# Wedge-shaped inhibitor film and silicon taper under continuous deposition

An inhibitor film grows on the sidewalls of a silicon trench while vertical ions deepen its floor. Let $D$ be the net growth rate of the film on the sidewall and $V$ the net etch rate of the silicon floor. The result to be derived has three parts:

- the exposed surface of the film stays vertical;
- the silicon beneath the film leans from the vertical by an angle $\alpha$ with $\tan\alpha=D/V$;
- a trench whose mask opening has width $w$ closes at the depth $H=wV/(2D)$.

Cover the text below each question until you have written down your own prediction.

## 1. Premises and coordinates

The trench is long, so the problem is two-dimensional. The coordinate $x$ runs horizontally from the left mask edge into the trench, and the right mask edge is at $x=w$. The depth $z$ runs downward from the original silicon surface, $z=0$. Etching starts at time $t=0$ with a flat floor at $z=0$ and vertical mask sidewalls. The derivation uses these premises:

1. **Directional ions.** Ions travel vertically downward. Floor that they can reach is lowered at the rate $V>0$. This is a net rate: it includes the removal of any inhibitor that lands on the floor.
2. **Uniform sidewall growth.** Every exposed vertical face gains film at the net rate $D>0$, measured normal to the face. The rate is the same at all depths and on mask, film and bare silicon.
3. **Protection.** Silicon covered by film is not etched, and the film does not deform.
4. **Lasting shadow.** The mask edges do not move. The upper end of the film rests against the mask sidewall and stays above $z=0$ throughout the process, so no ions break through the film from above.
5. **Constant rates.** $D$ and $V$ do not change with time. Section 7 lifts this premise.

The angle $\alpha$ is measured from the vertical. Film thickness is measured horizontally, which is normal to a vertical film surface.

> **Predict 1.** The film near the top of the trench has been growing longer than the film near the floor. Does its exposed surface therefore bulge into the trench at the top?

The age difference is real, but it settles the thickness of the film, not yet the position of its surface. That position also depends on where the silicon beneath begins. Both must be found together.

## 2. One short step at a time

Divide the time into short steps of duration $\tau$. In each step, let deposition act first and etching second. The continuous process is the limit $\tau\to0$.

The claim is that after $n$ steps the exposed left face is a single vertical plane,

$$
x=nD\tau ,
$$

reaching from the mask down to a floor at $z=nV\tau$. The proof is by induction.

**Start.** For $n=0$ the exposed face is the mask sidewall at $x=0$, and the floor is at $z=0$. The claim holds.

**Deposition in the next step.** Suppose that the claim holds after $n$ steps. By premise 2 the whole plane advances by the same distance $D\tau$. It remains a vertical plane, now at $x=(n+1)D\tau$. The new film layer covers the strip of floor between $nD\tau$ and $(n+1)D\tau$.

> **Predict 2.** The ions now lower the floor by $V\tau$. At which $x$ does the newly cut silicon wall stand: at the old film surface or at the new one?

**Etching in the next step.** The ions are vertical, so on the left side they reach the floor at $x>(n+1)D\tau$ and nowhere nearer to the wall. That part of the floor drops to $z=(n+1)V\tau$. The cut leaves a small vertical silicon wall at

$$
x=(n+1)D\tau ,
$$

which is flush with the new film surface. Film above and bare silicon below form one vertical plane, so the claim holds after $n+1$ steps.

The right side is the mirror image. The induction continues as long as the two faces have not met.

Since $t=n\tau$, the exposed left face and the floor are at

$$
x_{\rm f}(t)=Dt,\qquad z_{\rm floor}(t)=Vt .
$$

The face position does not contain $z$. This proves the first part of the result: the exposed surface stays vertical. The answer to the first prediction is therefore no.

## 3. The silicon left behind

The film hides a record of the floor edge at every earlier time. Step number $k$ left a silicon riser at

$$
x=kD\tau,\qquad (k-1)V\tau<z<kV\tau .
$$

The risers are joined by horizontal treads of width $D\tau$. The silicon under the film is thus a staircase.

> **Predict 3.** What straight line does the staircase approach as the steps become shorter? Find its run and rise before reading on.

Compare the staircase with the line

$$
x_{\rm Si}(z)=\frac{D}{V}\,z .
$$

Over the depth range of riser $k$, this line passes from $(k-1)D\tau$ to $kD\tau$. The riser stands at $kD\tau$. Its horizontal distance from the line is therefore at most $D\tau$, for every $k$. This bound tends to zero with $\tau$, so the staircase converges to the line at all depths.

**Does the order of the two actions matter?** Let etching act first instead. The ions then cut riser $k$ at the old face position, $x=(k-1)D\tau$. Deposition follows and moves the whole face, including the new bare riser, to $x=kD\tau$. The exposed face is again a vertical plane at the end of the step. The riser now lies on the mask side of the line, again by at most $D\tau$. Both orders have the same limit.

The same conclusion can be checked by area. Consider the silicon that remains under the left film, between the plane $x=0$ and the staircase, after $N$ steps with $\tau=t/N$. With deposition first, its area per unit trench length is

$$
\sum_{k=1}^{N}(kD\tau)(V\tau)=\frac{DVt^2}{2}\left(1+\frac1N\right).
$$

With etching first, $k$ is replaced by $k-1$ in the sum, and the last bracket becomes $1-1/N$. The two areas enclose the triangle area $DVt^2/2$ and approach it as $N\to\infty$.

## 4. The taper angle and a second route to it

The silicon boundary moves into the trench by $D/V$ for each unit of depth. The angle from the vertical has the horizontal run as its opposite side and the depth as its adjacent side. Hence

$$
\boxed{\tan\alpha=\frac{dx_{\rm Si}}{dz}=\frac{D}{V}} .
$$

> **Predict 4.** Why is it the tangent that appears here, and not the sine?

The rate $D$ is normal to the *exposed film surface*, which is vertical. The displacement $Dt$ is therefore horizontal, while $Vt$ is vertical. They are the two legs of a right triangle, and the silicon boundary is its hypotenuse. A sine would require $D$ to be measured normal to the slanted silicon boundary, which is not how premise 2 defines it.

**Second route: an exposure clock.** Pick a point of the floor at horizontal position $x$ in the left half of the trench. It is etched from $t=0$ until the film face arrives above it. Since the face is at $Dt$, it arrives at

$$
t_x=\frac{x}{D}.
$$

During this time the silicon at $x$ is lowered by

$$
z(x)=\int_0^{x/D}V\,dt=\frac{V}{D}\,x .
$$

After that the film protects it. Solving for $x$ gives $x=(D/V)z$ again. Silicon near the mask edge is covered early and stays high. Silicon farther from the edge is covered later and ends lower.

## 5. The film is a wedge

At depth $z$, sidewall film can start to grow when the floor passes that depth, at time $z/V$.

> **Predict 5.** At time $t$, how thick is the film at depth $z$? Check your formula at the floor, where the film has just begun to grow.

The film there has age $t-z/V$, so its horizontal thickness is

$$
s(z,t)=D\left(t-\frac{z}{V}\right),\qquad 0\le z\le Vt .
$$

It equals $Dt$ at $z=0$ and zero at the floor, and it falls linearly between them. The film is a wedge with its thick end at the top.

Now add the silicon position and the film thickness:

$$
x_{\rm Si}(z)+s(z,t)=\frac{D}{V}z+Dt-\frac{D}{V}z=Dt .
$$

The two terms in $z$ cancel. Deeper film is thinner by just the amount by which the silicon beneath it projects farther into the trench. A tapered silicon wall and a wedge of film together have a vertical outer surface.

The cross-sectional area of one wedge below $z=0$ is

$$
A_{\rm film}=\int_0^{Vt}D\left(t-\frac zV\right)dz=\frac{DVt^2}{2}.
$$

## 6. Closure of the trench

A face advances from each side, so the clear opening is

$$
g(t)=w-2Dt .
$$

> **Predict 6.** At what depth does the floor stop? Decide first whether $w$ or $w/2$ sets the distance that each face must travel.

Each face travels $w/2$. The opening vanishes at

$$
t_{\rm c}=\frac{w}{2D}.
$$

Until then the remaining floor moves down at the rate $V$. The closure depth is

$$
\boxed{H=Vt_{\rm c}=\frac{wV}{2D}=\frac{w}{2\tan\alpha}} .
$$

Geometry gives the same depth. The left silicon boundary is $z=(V/D)x$ and the right one is $z=(V/D)(w-x)$. They meet at $x=w/2$, where $z=wV/(2D)$. At closure the silicon has a V-shaped groove filled with film.

**An area balance.** The silicon removed up to a time $t\le t_{\rm c}$ has the cross-sectional area

$$
\int_0^t V(w-2Dt')\,dt'=wVt-DVt^2 .
$$

The space it left is occupied by the clear trench and two film wedges:

$$
(w-2Dt)Vt+2\left(\frac{DVt^2}{2}\right)=wVt-DVt^2 .
$$

The two sides agree. At $t=t_{\rm c}$ the removed area becomes $wH/2$, which is the area of a triangle with base $w$ and height $H$.

## 7. What changes when the rates vary?

Replace premise 5 by continuous, non-negative rates $D(t)$ and $V(t)$. Keep the other premises, with $D$ still uniform over the depth, and allow either rate to be zero for a time. Define

$$
X(t)=\int_0^tD(t')\,dt',\qquad Z(t)=\int_0^tV(t')\,dt' .
$$

In the induction of Section 2, each step now moves the face by its own increment of $X$ and the floor by its own increment of $Z$. The argument is otherwise unchanged. The exposed face remains vertical at $x=X(t)$. The silicon boundary is the curve traced by the floor edge, $(X(t),Z(t))$. Where $V(t)>0$, its local taper is

$$
\tan\alpha=\frac{dX/dt}{dZ/dt}=\frac{D(t)}{V(t)},
$$

taken at the time when the floor passed the depth in question.

> **Predict 7.** Suppose that the trench is first etched with $D=0$, and that film is then deposited with $V=0$. Is the silicon tapered?

During etching $X$ remains zero, so the silicon boundary is vertical at $x=0$. The later film has the same thickness at every depth. All of this film grew after the etching had ended, so it shadowed no floor that was still to be etched.

**A worked case.** Let $D$ be constant, and let the floor rate fall in proportion to the clear opening:

$$
V(t)=V_0\,\frac{g(t)}{w}=V_0\left(1-\frac{2Dt}{w}\right).
$$

This law is an assumption of the exercise.

> **Predict 8.** Is the closure depth now smaller than $wV_0/(2D)$, and by what factor?

The exposure clock for the left half gives

$$
z(x)=\int_0^{x/D}V_0\left(1-\frac{2Dt}{w}\right)dt
=\frac{V_0}{D}\left(x-\frac{x^2}{w}\right).
$$

The silicon boundary is now a parabola. Its local taper follows from $dx/dz=1/(dz/dx)$:

$$
\tan\alpha=\frac{D}{V_0\,(1-2x/w)} .
$$

It begins at $D/V_0$ next to the mask and grows without bound as $x$ approaches $w/2$. The boundary is thus horizontal at the centre. Setting $x=w/2$ in $z(x)$ gives the closure depth

$$
H'=\frac{wV_0}{4D},
$$

half the value for a constant rate $V_0$. The mean of a rate that falls linearly from $V_0$ to zero is $V_0/2$, while the closure time is still $w/(2D)$.

How does the falling floor rate change the shape of the silicon wall? The plot shows the left silicon boundary at closure for a constant rate $V_0$ and for the falling rate, with the same $w$, $D$ and $V_0$; depth is drawn downward in units of $H=wV_0/(2D)$. Both boundaries leave the mask edge with the same slope, but the straight one reaches the centre at the depth $H$, while the parabola levels out there at half that depth.

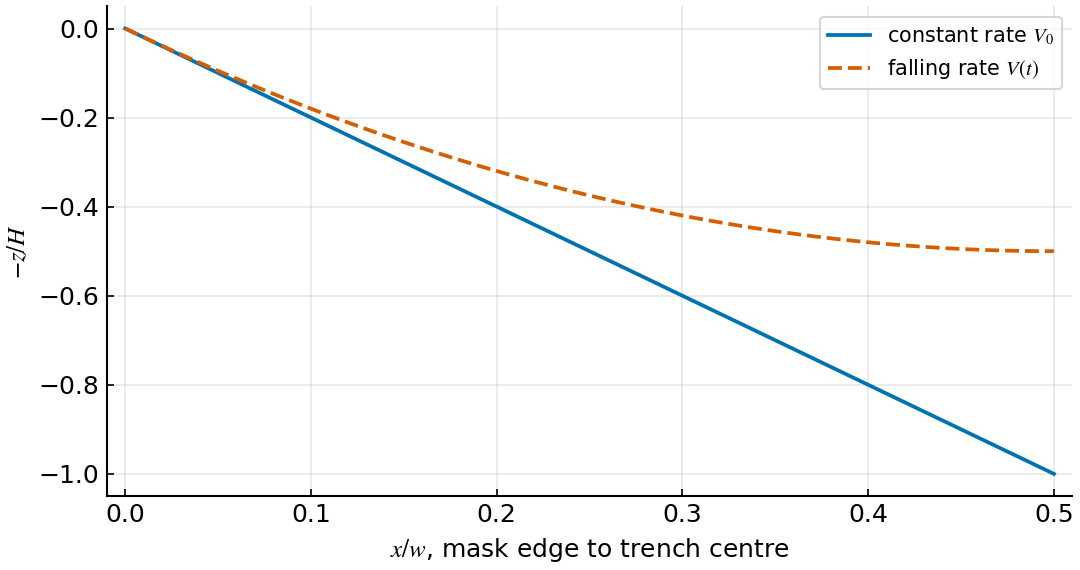

## 8. From trench to waveguide ridge

A ridge waveguide is the silicon left standing between two trenches. Let its mask have width $b$, let both trenches be etched to depth $h<H$ at constant rates, and let the film then be removed without attack on the silicon.

> **Predict 9.** The trench becomes narrower toward its floor. What happens to the width of the ridge?

Each side of the ridge projects outward by $(D/V)z$ at depth $z$. The ridge width is therefore

$$
b(z)=b+\frac{2D}{V}\,z ,
$$

and the base is wider than the top by $2hD/V$. The mean width over the depth is

$$
\bar b=\frac1h\int_0^h\left(b+\frac{2D}{V}z\right)dz=b+\frac{D}{V}h .
$$

If the base may exceed the top by at most $\delta$, the condition $2hD/V\le\delta$ gives

$$
D\le\frac{\delta V}{2h}.
$$

## 9. Numerical illustration: a silicon waveguide in mixed SF₆–C₄F₈ gas

Take a model silicon ridge etched in a continuous SF₆–C₄F₈ plasma. In the model, SF₆ supplies the fluorine that etches the floor, and C₄F₈ supplies the fluorocarbon film. The premises of Section 1 hold, with constant rates. The mask of the ridge is 450 nm wide, each neighbouring trench has a mask opening of 300 nm, and the etch depth is 220 nm. The floor rate is assumed to be $V=$ 4 nm/s and the net sidewall growth rate is assumed to be $D=$ 0.2 nm/s. The results below belong to this model.

> **Predict 10.** Estimate the taper and the extra width at the base before reading the table.

| Quantity | Formula | Value |
|---|---|---|
| Etch time | $h/V$ | 55 s |
| Taper ratio | $D/V$ | 0.0500 |
| Taper from vertical | $\arctan(D/V)$ | 2.86° |
| Film thickness at the top | $hD/V$ | 11 nm |
| Clear opening at the end | $w-2hD/V$ | 278 nm |
| Ridge width at the base | $b+2hD/V$ | 472 nm |
| Mean ridge width | $b+hD/V$ | 461 nm |
| Closure depth | $wV/(2D)$ | 3000 nm |

The etch depth is smaller than the closure depth, so the trenches are still open when the etch ends. At that moment the film surface is vertical, although the silicon under it is tapered. Removing the film uncovers a ridge whose base is 22 nm wider than its top.

Suppose that the design allows a difference of 10 nm. With the same floor rate and depth, the condition of Section 8 requires $D\le$ 0.0909 nm/s. The assumed growth rate exceeds this limit, so in this model the net sidewall growth must be reduced to meet the design.